"Halve the misorientation between the subgrains of an oxide film, and you halve the diffusion through it." The reasoning sounds complete. A low-angle tilt boundary is a row of dislocations, each core is a fast pipe for atoms, and half the tilt needs half as many pipes. The figure applies this pipe model to nickel oxide, with rough typical inputs, square subgrains and straight pipes running through the film, in steady state.

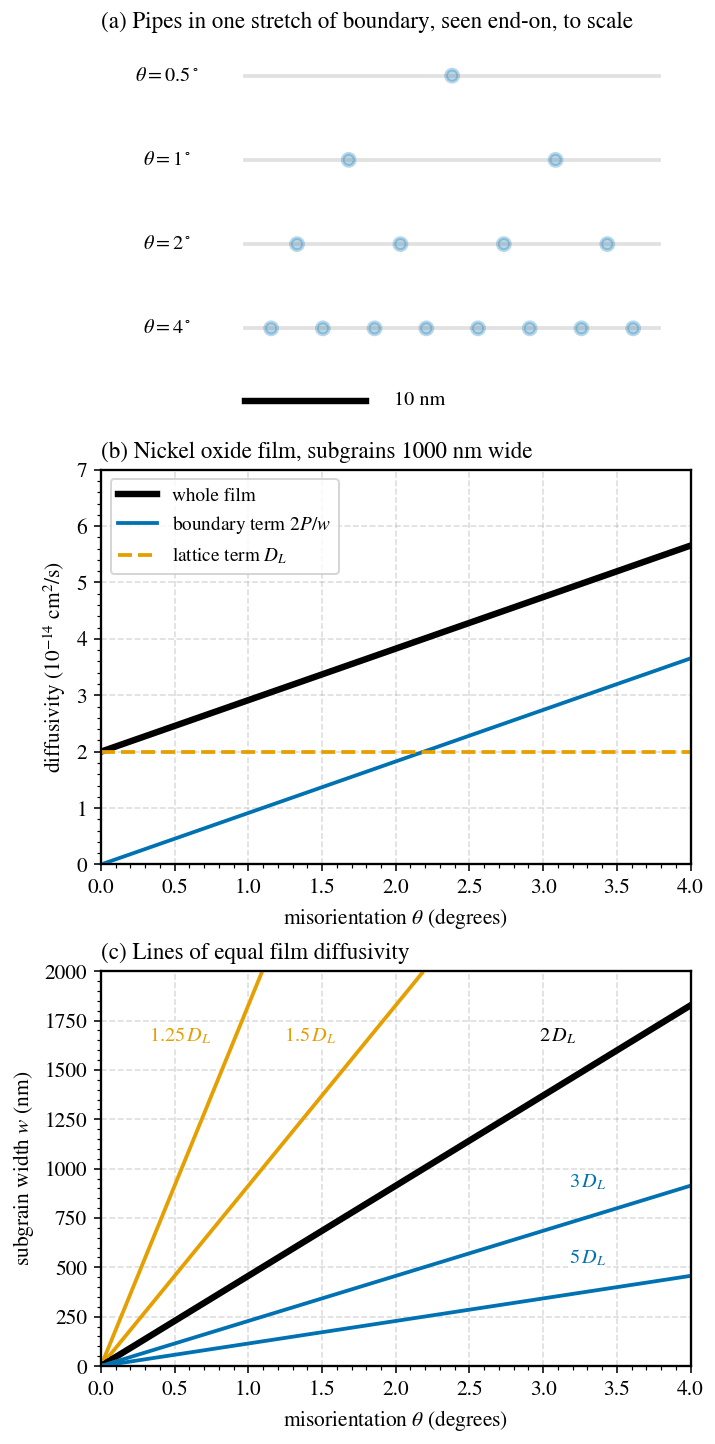

Panel (a) confirms the count: each doubling of the angle doubles the circles. Panel (c) tests the rest of the claim. Start where the lowest blue line meets the right-hand edge, at 4° and a subgrain width $w$ of about 460 nm. Keep that width and move left, halving the angle each time: 2°, 1°, 0.5°. Every stop lands on another of the drawn lines. Note their labels, which give the film diffusivity in units of the lattice value $D_L$.

The labels do not halve. Subtract 1 from each, though, and what remains does. The subtracted 1 is the lattice, which conducts whatever the tilt. So the halving rule belongs to the excess alone:

$$
\frac{D_{film}}{D_L}-1\;\propto\;\frac{\theta}{w}.
$$

The claim is nearly right where pipes carry most of the flux, towards the lower right of (c), and fails badly towards the upper left, where removing half the pipes hardly matters.

The ratio $\theta/w$ has a simple meaning. The number of pipes along a boundary grows as $\theta$, and the boundary length per unit area of film is $2/w$, so $\theta/w$ measures the number of pipes per unit area. Each straight line in (c) therefore joins films with the same pipe density, whether the pipes sit in a few crowded boundaries or in many sparse ones. On the black line, pipes and lattice carry equal shares. Since a pipe conducts 5000 times better than lattice of the same area, this takes only about 1/5000 of the cross-section.

Now use the law on a film that is not on the chart: subgrains 3000 nm wide, tilted by 3°. Divide both numbers by three. The film must conduct like one with 1000 nm subgrains at 1°, and for that width panel (b) gives the answer directly on its black line. As a check, find the same point in (c): it should lie just above the $1.5\,D_L$ line, on the side of lower diffusivity.

The scaling assumes that a pipe is unaffected by its neighbours. For this oxide that is best supported below roughly 2° to 3°, and the range can be smaller if the cores are charged. The first step of the walk, from 4°, thus shows what the model does, with less assurance that a real film would follow.